Fractional charge in a stretched polar bond: how restricted Hartree–Fock responds to six changes

THE QUESTION

A metal–halogen molecule of the NaCl type, taken as a model of a diatomic fragment in an etch plasma, is pulled apart. Call the halogen A and the metal B. Two methods describe its two bonding electrons. Restricted Hartree–Fock (RHF) puts both electrons, with opposite spins, into one shared orbital. Full configuration interaction (FCI) diagonalises the Hamiltonian among all configurations of the model and so gives the model's true ground state. As derived below, FCI separates this molecule into neutral atoms, while RHF leaves a fraction of an electron transferred from the metal to the halogen.

Predict the sign and size of the change in the transferred charge and in the RHF energy error when:

1. the metal's energy level is raised;
2. the electron repulsion on the halogen is increased;
3. the electron repulsion on the metal is increased;
4. the atoms are brought from infinite to finite separation;
5. an electric field is applied at that separation;
6. electron hopping is switched on at that separation.

For changes 1 to 3, also predict the shift of the distance at which the ground state turns from ionic to neutral.

THE MODEL

Each atom has one rigid orbital, a on A and b on B. The orbitals are real and orthonormal, and each atom is neutral when it holds one electron. The orbital energies ε_A and ε_B are measured from the vacuum level. Two electrons on the same atom repel with energy U_A or U_B. An atom with 0, 1 or 2 electrons therefore has energy 0, ε or 2ε + U. Its ionisation energy is IE = −ε and its electron affinity is EA = −(ε + U).

At separation R, a pair of opposite ions attracts as point charges, with energy −V. Here V = k/R, k = e²/(4πε₀) = 1.44 eV nm, and e is the elementary charge. The one-electron matrix element between a and b is −t, with t ≥ 0. We treat the hopping t as an independent parameter and set it to zero until change 6.

The two electrons form a spin singlet, so the spatial wavefunction is symmetric. Three configurations span this space:

|0⟩ = [a(1)b(2) + b(1)a(2)]/√2, the neutral atoms;
|1⟩ = a(1)a(2), the ion pair A⁻B⁺;
|2⟩ = b(1)b(2), the reversed ion pair A⁺B⁻.

Take the energy of |0⟩, which is ε_A + ε_B, as zero. The two ion pairs then have the energies

D₁ = Δ₁ − V, with Δ₁ = U_A + ε_A − ε_B = IE_B − EA_A,
D₂ = Δ₂ − V, with Δ₂ = U_B + ε_B − ε_A = IE_A − EA_B.  (1)

Their sum is S = D₁ + D₂ = (U_A − V) + (U_B − V). Hopping couples |0⟩ to each ion pair with the matrix element −√2 t and does not couple the ion pairs to each other.

Let n_A be the mean number of electrons on A. The transferred charge is q = n_A − 1, so the halogen carries −qe and the metal +qe. In any normalised state, q is the weight of |1⟩ minus the weight of |2⟩.

THE TWO SOLUTIONS WITHOUT HOPPING

FCI. At t = 0 the Hamiltonian is diagonal, and the ground state is the configuration with the lowest of the energies 0, D₁ and D₂. Away from degeneracies, q is thus an integer: 0, +1 or −1. The atoms are neutral when D₁ and D₂ are both positive. At infinite separation this condition reads

−U_B < ε_B − ε_A < U_A.  (2)

We take 0 < Δ₁ < Δ₂, so that A⁻B⁺ is the cheaper ion pair. Its energy falls below that of the neutral atoms when V exceeds Δ₁. The ionic–covalent crossing therefore lies at

R_c = k/Δ₁ = k/(IE_B − EA_A),  (3)

with k = 1 in atomic units.

RHF. The shared orbital is √x a + √(1 − x) b, with 0 ≤ x ≤ 1. Coefficients of equal sign give the lowest hopping energy for t ≥ 0. With both electrons in this orbital, the amplitudes of |1⟩, |0⟩ and |2⟩ are x, √(2x(1 − x)) and 1 − x. Hence n_A = 2x and q = 2x − 1, and the energy is

E(x) = x²D₁ + (1 − x)²D₂ − 4t√(x(1 − x)).  (4)

At infinite separation and t = 0, adding back ε_A + ε_B gives the total energy

E_RHF(x) = 2xε_A + 2(1 − x)ε_B + x²U_A + (1 − x)²U_B.

For t = 0 and any R, completing the square in (4) gives E(x) = S(x − D₂/S)² + D₁D₂/S. When D₁ and D₂ are positive, the minimum lies inside the allowed range of x and the FCI energy is zero. Define the energy error W as the RHF energy minus the FCI energy, which is the negative of the correlation energy. Then

x = D₂/S,  q = (D₂ − D₁)/S,  W = D₁D₂/S.  (5)

At infinite separation this gives

n_A = 2(ε_B − ε_A + U_B)/(U_A + U_B).

Throughout the window (2), n_A lies strictly between 0 and 2, and it is a non-integer unless Δ₁ = Δ₂.

The cause is that the single variable x fixes all three weights. The neutral weight 2x(1 − x) cannot exceed 1/2, so at least half of the RHF state is ionic at any distance. Minimising the energy puts more of that ionic weight on the cheaper ion pair, and the imbalance is the fractional charge.

RULES FOR PREDICTION

Differentiating (5) and (3) gives the first-order responses

δq ≈ (2/S)[(1 − x) δD₂ − x δD₁],
δW ≈ x² δD₁ + (1 − x)² δD₂,
δR_c ≈ −R_c δΔ₁/Δ₁.  (6)

In words, RHF moves charge away from whichever ion pair becomes more expensive. Its energy error follows each ion-pair energy in proportion to the weight of that pair. The crossing distance depends on the cheaper pair alone. The rules for q and W rest on t = 0, D₁ > 0 and D₂ > 0, and under these conditions the FCI charge stays at zero.

THE REFERENCE CASE

We use the assumed parameters ε_A = −13 eV, ε_B = −5 eV, U_A = 9.5 eV and U_B = 4.5 eV. All numbers below belong to this model and not to a particular compound.

At infinite separation, Δ₁ = 1.50 eV, Δ₂ = 12.5 eV and S = 14 eV. FCI gives neutral atoms and a crossing at R_c = 0.960 nm. RHF gives x = 0.893, n_A = 1.786 and q = 0.786, with an energy error W = 1.34 eV.

Changes 1 to 4 each start from this case. Changes 1 to 3 use the same energy step, η = 0.5 eV.

CHANGE 1: A METAL THAT IS EASIER TO IONISE

Raise ε_B by η at fixed U_B.

Reasoning. Taking an electron from the metal becomes cheaper by η, and adding one becomes dearer by η. So δD₁ = −η and δD₂ = +η, and S is unchanged. Both shifts push charge toward the halogen, so q rises. The pair with the larger weight becomes cheaper, so W falls. A weaker attraction now suffices to make the ion pair the ground state, so R_c moves outward. The rules (6) give δq = 2η/S = 0.0714, δW ≈ −qη = −0.393 eV and δR_c ≈ 0.320 nm.

Calculation. Equation (5) gives q = 0.857. The predicted δq holds without correction, because q is linear in η at fixed S. The energy error changes by −qη − η²/S = −0.411 eV, where q is the reference value. The crossing moves to 1.44 nm, a shift of 0.480 nm. This exceeds the linear estimate because 1/Δ₁ steepens as Δ₁ falls. Since η < Δ₁, the FCI atoms remain neutral.

CHANGE 2: MORE REPULSION ON THE HALOGEN

Raise U_A by η at fixed ε_A. This lowers the halogen's electron affinity by η.

Reasoning. U_A enters the configuration with two electrons on A, so δD₁ = +η and δD₂ = 0. The dominant ion pair becomes dearer. Thus q falls, W rises and R_c moves inward. The estimates are δq ≈ −2xη/S = −0.0638, δW ≈ x²η = 0.399 eV and δR_c ≈ −0.320 nm.

Calculation. The denominator in (5) becomes S + η. Subtracting the reference values shows that the estimates of δq and δW are each multiplied by S/(S + η) = 0.966. The results are δq = −0.0616 and δW = 0.385 eV. The crossing moves to 0.720 nm, a shift of −0.240 nm. The FCI charge remains zero.

CHANGE 3: MORE REPULSION ON THE METAL

Raise U_B by η at fixed ε_B.

Reasoning. Now δD₁ = 0 and δD₂ = +η. The reversed ion pair becomes dearer, so RHF shifts weight out of it and q rises. W rises too, because an occupied configuration costs more. The reversed pair has the smaller weight, so both effects are weaker than in change 2. Their magnitudes are reduced by the factor (1 − x)/x = Δ₁/Δ₂ = 0.120 for the charge and by its square for the energy. The estimates are δq ≈ 2(1 − x)η/S = 0.00765 and δW ≈ (1 − x)²η = 0.00574 eV. The crossing should not move.

Calculation. The factor S/(S + η) applies again, giving δq = 0.00739 and δW = 0.00554 eV. Neither R_c nor the FCI ground state changes. The RHF charge thus responds to the electron affinity of the metal, although the metal anion has zero weight in the true ground state.

CHANGE 4: A FINITE SEPARATION

Bring the atoms to R = 2 nm, which is outside the crossing. The attraction is V = 0.720 eV.

Reasoning. Both ion pairs gain the same attraction, so δD₁ = δD₂ = −V. Their difference is unchanged while their sum shrinks, so q rises. Both become cheaper, so W falls. The rules give δq ≈ 2qV/S = 0.0808 and δW ≈ −(1 + q²)V/2 = −0.582 eV, where we used x² + (1 − x)² = (1 + q²)/2.

Calculation. Now D₁ = 0.780 eV, D₂ = 11.8 eV and S = 12.6 eV. Equation (5) becomes

q = (Δ₂ − Δ₁)/(U_A + U_B − 2k/R).

Its value here is q₄ = 0.876, so δq = 0.0901. The energy error falls to 0.732 eV, a change of −0.608 eV.

For R > R_c the FCI energy is flat, so W(R) is also the RHF potential curve. Its slope is dW/dR = (1 + q²)k/(2R²). RHF therefore predicts an attractive force, here 0.318 eV/nm, where FCI gives none. As R decreases to R_c, D₁ goes to zero, the RHF charge rises continuously to 1 and W goes to zero. The FCI charge stays at 0 over this whole range and jumps to 1 at the crossing.

How much of the transferred charge does each method return to the metal as the bond is stretched? The plot shows q against R for the reference parameters, with no hopping and no field, and both methods give q = 1 inside the crossing at R_c = 0.960 nm. Beyond it the FCI charge is zero, while the RHF charge declines smoothly and levels off at q = 0.786, so RHF never reaches neutral atoms.

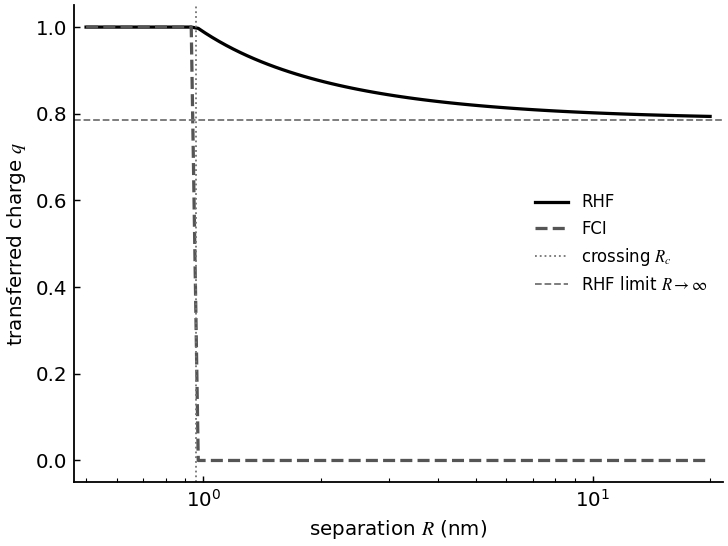

Changes 5 and 6 start from the state at R = 2 nm. In them, D₁, D₂ and S denote the values just found.

CHANGE 5: AN ELECTRIC FIELD ALONG THE BOND

Apply a uniform field F = 0.1 V/nm, pointing from the halogen to the metal.

Reasoning. The field lowers the energy of an electron on A relative to one on B by eFR = 0.200 eV. The neutral configuration has no dipole and is unaffected, so δD₁ = −eFR and δD₂ = +eFR. This is change 1 with η replaced by eFR. Hence q rises by 2eFR/S = 0.0318, and W falls, with δW ≈ −q₄eFR = −0.175 eV.

Calculation. Equation (5) gives q = 0.908 and δW = −0.178 eV. The dipole moment is p = qeR, so the RHF polarisability is

dp/dF = 2e²R²/S.

At large R this grows without bound as R², although no hopping connects the atoms. The FCI charge does not respond until the field closes the gap D₁, at

F_c = D₁/(eR) = 0.390 V/nm.

The applied field is below this threshold. At F_c the FCI charge jumps from 0 to 1, and the RHF charge reaches 1 at the end of its linear rise.

CHANGE 6: WEAK HOPPING

At zero field, switch on an assumed hopping t = 0.02 eV. Equation (5) requires t = 0, so we return to the Hamiltonian and to (4).

Reasoning. In FCI, first-order perturbation theory mixes the two ion pairs into the neutral state with amplitudes √2 t/D₁ and √2 t/D₂. The cheaper pair gains more weight, so the charge rises from zero at second order in t:

q ≈ 2t²(1/D₁² − 1/D₂²) = 0.00131.

In RHF, the hopping term of (4) equals −2t√(1 − q²). It is lowest at q = 0, so it pulls the charge down. Setting dE/dq to zero gives

S(q − q₄)/2 + 2tq/√(1 − q²) = 0.  (7)

To first order in t,

δq ≈ −4tq₄/[S√(1 − q₄²)] = −0.0116.

The two methods should therefore respond with opposite signs. The RHF energy falls at first order in t and the FCI energy at second order, so δW ≈ −2t√(1 − q₄²) = −0.0193 eV.

Calculation. The left side of (7) increases with q and has a single root, q = 0.865. Thus δq = −0.0110, and (4) gives an RHF energy of 0.712 eV.

For an FCI state of energy E, the eigenvalue equations give the amplitudes of the ion pairs relative to |0⟩ as r₁ = √2 t/(D₁ − E) and r₂ = √2 t/(D₂ − E). The remaining equation and the charge are

E = −2t²[1/(D₁ − E) + 1/(D₂ − E)],
q = (r₁² − r₂²)/(1 + r₁² + r₂²).

The ground state is the negative root, E = −1.09 meV, and its charge is q = 0.00130. The energy error changes by −0.0186 eV. The calculated signs are those predicted.

THE ANSWERS TOGETHER

Changes 1 to 4 are measured from the reference case, and changes 5 and 6 from the state of change 4.

Change | δq in RHF | δq in FCI | δW in eV
1. Metal level raised | 0.0714 | 0 | −0.411
2. Halogen repulsion raised | −0.0616 | 0 | 0.385
3. Metal repulsion raised | 0.00739 | 0 | 0.00554
4. Finite separation | 0.0901 | 0 | −0.608
5. Field applied | 0.0318 | 0 | −0.178
6. Hopping switched on | −0.0110 | 0.00130 | −0.0186

Without hopping, the FCI charge is set by the order of the three configuration energies, and changes 1 to 5 preserve that order. The RHF charge is set by the ratio D₁/D₂, and each of these changes alters it. In changes 1, 4 and 5 the energy error shrinks while the spurious charge grows, so a smaller RHF energy error does not imply a better charge. In change 6, RHF gives the charge response the wrong sign.